# Contact resistivity with a modified sheet resistance under the metal: question and solution key

## Question

A doped MoS₂ film carries a row of identical metal contacts. Charge transfer from the metal changes the electron density of the film beneath each contact. The sheet resistance is $R_{sh}$ in the gaps and $R_{sk}$ under the metal, with an abrupt change at each contact edge. The interface has the contact resistivity $\rho_c$. All three are unknown.

The readings below were made up for this exercise and rounded as instrument data are. They refer to 300 K, a film and contact width $W$ = 10 µm, and a drawn contact length $L_0$ = 800 nm. $R_T$ is the resistance between two neighbouring contacts whose drawn gap is $d$.

| $d$ (nm) | $R_T$ (Ω) |
|---|---|
| 200 | 909 |
| 400 | 1318 |
| 600 | 1708 |
| 800 | 2117 |
| 1000 | 2511 |

Each $R_T$ has a standard uncertainty $\sigma_R$ = 5 Ω.

For the end resistance, a current $I_0$ enters contact 2 from contact 1, and a voltmeter that draws no current is connected between contact 2 and contact 3 on its far side. The ratio of voltage to current is $R_e$ = 40.5 Ω, with a standard uncertainty $\sigma_e$ = 0.5 Ω.

Every contact is longer than drawn by the same unknown amount $\delta$, so every gap is shorter by $\delta$. The best estimate of $\delta$ is zero, with a standard uncertainty $\sigma_\delta$ = 5 nm. The errors of the individual $R_T$ readings, of $R_e$ and of $\delta$ are independent. The width and the contact pitch are free of error.

1. Derive the resistances $R_c$ and $R_e$ of one contact.
2. Find $R_{sh}$ and $R_c$ from the table.
3. Infer $R_{sk}$ and $\rho_c$.
4. Derive how the errors of the data carry through to $R_{sk}$ and $\rho_c$.
5. Find what the usual analysis, which sets $R_{sk}=R_{sh}$, returns for the same data, and explain the bias.
6. Estimate the transferred electron density, with an assumed mobility $\mu$ = 30 cm²/(V s) in both parts of the film.

## Solution 1: the contact as a transmission line

**Premises.** The metal is an equipotential, the interface is ohmic, and current and potential vary along the contact alone. The edge adds no resistance of its own.

Let $x$ run from the edge where current enters, $x=0$, to the far edge, $x=L$. Let $V(x)$ be the film potential relative to the metal and $I(x)$ the current in the film towards positive $x$. Ohm's law in the film and current conservation at the interface give

$$\frac{dV}{dx}=-\frac{R_{sk}}{W}I,\qquad \frac{dI}{dx}=-\frac{W}{\rho_c}V .$$

Differentiating the first equation and inserting the second gives

$$\frac{d^2V}{dx^2}=\frac{V}{L_{Tk}^2},\qquad L_{Tk}=\sqrt{\frac{\rho_c}{R_{sk}}} .$$

The film beyond the contact carries no current, so $I(L)=0$, while $I(0)=I_0$. The solution with these boundary values is

$$V(x)=\frac{I_0R_{sk}L_{Tk}}{W}\,\frac{\cosh[(L-x)/L_{Tk}]}{\sinh(L/L_{Tk})} .$$

With $u=L/L_{Tk}$, the contact resistance $R_c=V(0)/I_0$ is

$$R_c=\frac{R_{sk}L_{Tk}}{W}\coth u .$$

No current flows between contacts 2 and 3 or through the interface of contact 3. The metal of contact 3 therefore has the film potential at the far edge of contact 2, and $R_e=V(L)/I_0$:

$$R_e=\frac{R_{sk}L_{Tk}}{W}\,\frac{1}{\sinh u} .$$

## Solution 2: the straight line

The path between two contacts consists of one gap of true length $d-\delta$ and two contact resistances:

$$R_T=\frac{R_{sh}}{W}(d-\delta)+2R_c=a+b\,d .$$

Comparing coefficients gives

$$R_{sh}=bW,\qquad R_c=\frac{a+b\,\delta}{2} .$$

The readings have equal uncertainties, so $a$ and $b$ follow from unweighted least squares. With $S=\sum_i(d_i-\bar d)^2$,

$$b=\frac{1}{S}\sum_i(d_i-\bar d)R_{T,i},\qquad a=\bar R_T-b\,\bar d .$$

The table gives $\bar d$ = 600 nm, $\bar R_T$ = 1712.6 Ω and $S$ = 0.400 µm². Hence

- $b$ = 2001.5 Ω/µm,
- $a$ = 511.7 Ω.

At the best estimate $\delta=0$ this means

- $R_{sh}$ = 20.02 kΩ,
- $R_c$ = 255.8 Ω.

**Errors of the line.** The slope is a linear combination of independent readings, so $\sigma_b^2=\sigma_R^2/S$. Because $\sum_i(d_i-\bar d)=0$, the errors of $\bar R_T$ and $b$ are uncorrelated. For $n=5$ readings it follows that

$$\sigma_a^2=\sigma_R^2\left(\frac1n+\frac{\bar d^2}{S}\right),\qquad \mathrm{cov}(a,b)=-\frac{\sigma_R^2\,\bar d}{S} .$$

The values are $\sigma_b$ = 7.9 Ω/µm and $\sigma_a$ = 5.2 Ω. The first of them gives $R_{sh}$ an uncertainty of 0.08 kΩ.

**Check of the fit.** The sum of squared residuals divided by $\sigma_R^2$ is 3.4. Its expectation for a correct straight line is $n-2=3$.

## Solution 3: separating the two parameters

The line alone doesn't separate $R_{sk}$ from $\rho_c$, since $R_c$ is one number and depends on both. In the limit of large $u$ it becomes $\sqrt{R_{sk}\rho_c}/W$, which stays the same when $R_{sk}$ is multiplied by any factor and $\rho_c$ is divided by it. The end resistance supplies the second equation.

The ratio of the two resistances contains $u$ alone:

$$\frac{R_c}{R_e}=\cosh u\quad\Rightarrow\quad u=\operatorname{arcosh}\frac{R_c}{R_e} .$$

Since $R_c>R_e$, there is one positive solution. The identity $\coth^2u-1/\sinh^2u=1$ removes $u$ from the other combination:

$$Z\equiv\sqrt{R_c^2-R_e^2}=\frac{R_{sk}L_{Tk}}{W}=\frac{\sqrt{R_{sk}\rho_c}}{W} .$$

With $L_{Tk}=L/u$ and $\rho_c=R_{sk}L_{Tk}^2$, the parameters are

$$R_{sk}=\frac{WZu}{L},\qquad \rho_c=\frac{WZL}{u} .$$

The data give, in this order,

- $R_c/R_e$ = 6.317 and $u$ = 2.530,
- $L_{Tk}$ = 316 nm,
- $Z$ = 252.6 Ω,
- $R_{sk}$ = 7.99 kΩ,
- $\rho_c$ = 799 Ω µm², which is 7.99 × 10⁻⁶ Ω cm².

The sheet resistance under the metal is lower than in the gap by the factor $R_{sk}/R_{sh}$ = 0.399.

## Solution 4: how the errors carry through

The errors are treated to first order. Write $r_c=\delta R_c/R_c$ and $r_e=\delta R_e/R_e$ for the relative errors. Differentiating $Z^2=R_c^2-R_e^2$ and using $R_c/Z=\coth u$ and $R_e/Z=1/\sinh u$ gives

$$\frac{\delta Z}{Z}=\coth^2u\;r_c-\frac{r_e}{\sinh^2u} .$$

Differentiating $\cosh u=R_c/R_e$ gives $\sinh u\,\delta u=\cosh u\,(r_c-r_e)$, or

$$\frac{\delta u}{u}=k\,(r_c-r_e),\qquad k=\frac{\coth u}{u} .$$

The logarithms of the two results are $\ln R_{sk}=\ln Z+\ln u-\ln L$ and $\ln\rho_c=\ln Z-\ln u+\ln L$, apart from the error-free $\ln W$. Therefore

$$\frac{\delta R_{sk}}{R_{sk}}=A_k r_c-B_k r_e-\frac{\delta L}{L},\qquad \frac{\delta\rho_c}{\rho_c}=A_\rho r_c-B_\rho r_e+\frac{\delta L}{L},$$

$$A_{k}=\coth^2u+k,\quad B_{k}=\frac{1}{\sinh^2u}+k,\quad A_\rho=\coth^2u-k,\quad B_\rho=\frac{1}{\sinh^2u}-k .$$

The length error enters twice. It changes the contact length, $\delta L=\delta$, and it changes the contact resistance read from the intercept. From $R_c=(a+b\delta)/2$, expanded about $\delta=0$,

$$r_c=\frac{\delta a+b\,\delta}{a} ,$$

where $\delta a$ is the error of the intercept and $\delta$ alone is the length error. Collecting the terms in $\delta$ gives the coefficients

$$D_k=\frac{A_k b}{a}-\frac1{L_0},\qquad D_\rho=\frac{A_\rho b}{a}+\frac1{L_0} .$$

The two effects of a length error oppose each other in $R_{sk}$ and add in $\rho_c$. The errors of $a$, $R_e$ and $\delta$ are independent, so the variances add:

$$\left(\frac{\sigma_{R_{sk}}}{R_{sk}}\right)^2=\left(\frac{A_k\sigma_a}{a}\right)^2+\left(\frac{B_k\sigma_e}{R_e}\right)^2+(D_k\sigma_\delta)^2 ,$$

and the same expression with the index $\rho$ holds for $\rho_c$. The contributions, as magnitudes in percent, are:

| Source | in $R_{sk}$ | in $\rho_c$ |
|---|---|---|
| intercept $a$ | 1.46 | 0.641 |
| end resistance $R_e$ | 0.526 | 0.462 |
| contact length $\delta$ | 2.16 | 1.85 |
| total | 2.66 | 2.01 |

The contact length makes the largest contribution to both parameters. Its first-order treatment can be checked by repeating the full inversion with $\delta=\sigma_\delta$: $R_{sk}$ then rises by 2.16 percent, against 2.16 percent from the linear term.

**Result.**

- $R_{sk}$ = 7.99 ± 0.21 kΩ
- $\rho_c$ = 799 ± 16 Ω µm²

**Is the change of sheet resistance significant?** The ratio $s=R_{sk}/R_{sh}$ contains $b$ as well, and $b$ is correlated with $a$. From $\delta s/s=\delta R_{sk}/R_{sk}-\delta b/b$,

$$\left(\frac{\sigma_s}{s}\right)^2=\left(\frac{\sigma_{R_{sk}}}{R_{sk}}\right)^2+\frac{\sigma_b^2}{b^2}-\frac{2A_k\,\mathrm{cov}(a,b)}{ab} .$$

The covariance is negative, so the last term increases the uncertainty. The result is $s$ = 0.399 ± 0.011. Its distance from 1 is more than twenty standard uncertainties, and the data reject $R_{sk}=R_{sh}$ within the model.

## Solution 5: the bias of the usual analysis

The fitted line reaches $R_T=0$ at a negative $d$ of magnitude $a/b=2R_cW/R_{sh}$. Inserting $R_c$ from Solution 1 gives

$$\frac ab=2L_{Tk}\frac{R_{sk}}{R_{sh}}\coth u .$$

The usual analysis sets $R_{sk}=R_{sh}$ and takes the contact as long. It then reads half of this intercept as the transfer length and computes

$$\rho_c'=\frac{R_c^2W^2}{R_{sh}} .$$

With the true $R_c$ and $R_{sk}L_{Tk}^2=\rho_c$, this apparent resistivity is

$$\rho_c'=\rho_c\,\frac{R_{sk}}{R_{sh}}\coth^2u .$$

For a long contact $\coth u\to1$, and the two results become

$$\boxed{\;\frac ab\to2L_{Tk}\frac{R_{sk}}{R_{sh}},\qquad \rho_c'\to\rho_c\,\frac{R_{sk}}{R_{sh}}\;}$$

**Reason for the bias.** A long contact fixes the product $R_{sk}\rho_c=(R_cW)^2$. Dividing this product by $R_{sh}$ instead of $R_{sk}$ leaves the factor $R_{sk}/R_{sh}$. If charge transfer lowers the sheet resistance under the metal, a long contact thus appears better than it is. If the sheet resistance there is raised, the contact appears worse.

**Values for the data.** The intercept has the magnitude 256 nm. The apparent transfer length is half of it, 128 nm, while $L_{Tk}$ is 316 nm. The apparent contact resistivity is 327 Ω µm².

The ratio $\rho_c'/\rho_c$ is 0.409. It is the product of $R_{sk}/R_{sh}$ = 0.399 and the finite-length factor $\coth^2u$ = 1.026.

**Error of the apparent value.** Since $\rho_c'=W(a+b\delta)^2/(4b)$, the first-order error at $\delta=0$ is

$$\frac{\delta\rho_c'}{\rho_c'}=\frac{2\,\delta a}{a}-\frac{\delta b}{b}+\frac{2b}{a}\,\delta ,$$

and its variance is

$$\left(\frac{\sigma_{\rho'}}{\rho_c'}\right)^2=\frac{4\sigma_a^2}{a^2}+\frac{\sigma_b^2}{b^2}-\frac{4\,\mathrm{cov}(a,b)}{ab}+\frac{4b^2\sigma_\delta^2}{a^2} .$$

This gives 15 Ω µm². The difference $\rho_c-\rho_c'$ exceeds ten times the sum of the two standard uncertainties. The straightness of the line gives no warning, because $R_T$ is linear in $d$ for any value of $R_{sk}$.

The plot below shows $V(x)/I_0$ along a contact of length $L_0$ = 800 nm at $\delta=0$, once with the inferred $R_{sk}$ and $\rho_c$ and once for the usual analysis, where the potential of a long contact decays exponentially over the apparent transfer length. Both curves start at the same $R_c$ = 255.8 Ω, so the contact resistance can't tell them apart. At the far edge the first curve meets the measured $R_e$ = 40.5 Ω, whereas the second has fallen to 0.5 Ω.

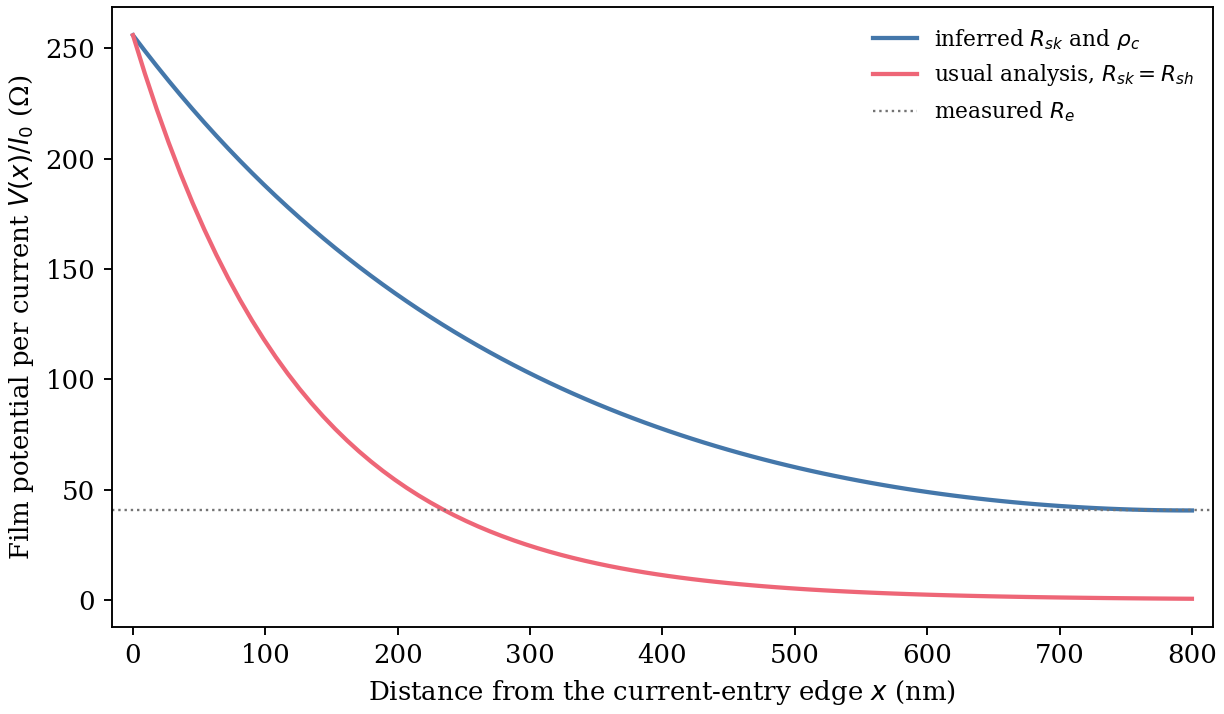

## Solution 6: the transferred electrons

**Premises.** Electrons carry the current, and their mobility has the assumed value $\mu$ in both parts of the film. A sheet density $n$ then gives the sheet conductance $1/R=q\,n\,\mu$, where $q$ is the elementary charge. The additional density under the metal is

$$\Delta n=\frac{1}{q\mu}\left(\frac1{R_{sk}}-\frac1{R_{sh}}\right) .$$

The result is $\Delta n$ = 1.56 × 10¹³ cm⁻². It is positive, so in this model the metal gives electrons to the film.

To express the density per in-plane unit cell, the film is given the lattice constant of bulk 2H-MoS₂, $a_0$ = 3.16 Å (compiled value, arXiv:1605.07067). The hexagonal cell has the area $\sqrt3\,a_0^2/2$, and

$$N=\frac{\sqrt3}{2}a_0^2\,\Delta n$$

is 0.0135 electrons per cell area, summed over the film thickness.

**Error.** Let $G_k=1/R_{sk}$, $G_{sh}=1/R_{sh}$ and $\Delta G=G_k-G_{sh}$. With $\delta\Delta G=-G_k\,\delta R_{sk}/R_{sk}+G_{sh}\,\delta b/b$, the variance is

$$\sigma_{\Delta G}^2=G_k^2\left(\frac{\sigma_{R_{sk}}}{R_{sk}}\right)^2+G_{sh}^2\frac{\sigma_b^2}{b^2}-2G_kG_{sh}\frac{A_k\,\mathrm{cov}(a,b)}{ab} .$$

At fixed $\mu$ and $a_0$, the relative uncertainty of $\Delta n$ and $N$ is 4.6 percent. Both values scale as $1/\mu$ and belong to the model with the assumed mobility. The results for $R_{sk}$, $\rho_c$ and the bias don't contain $\mu$.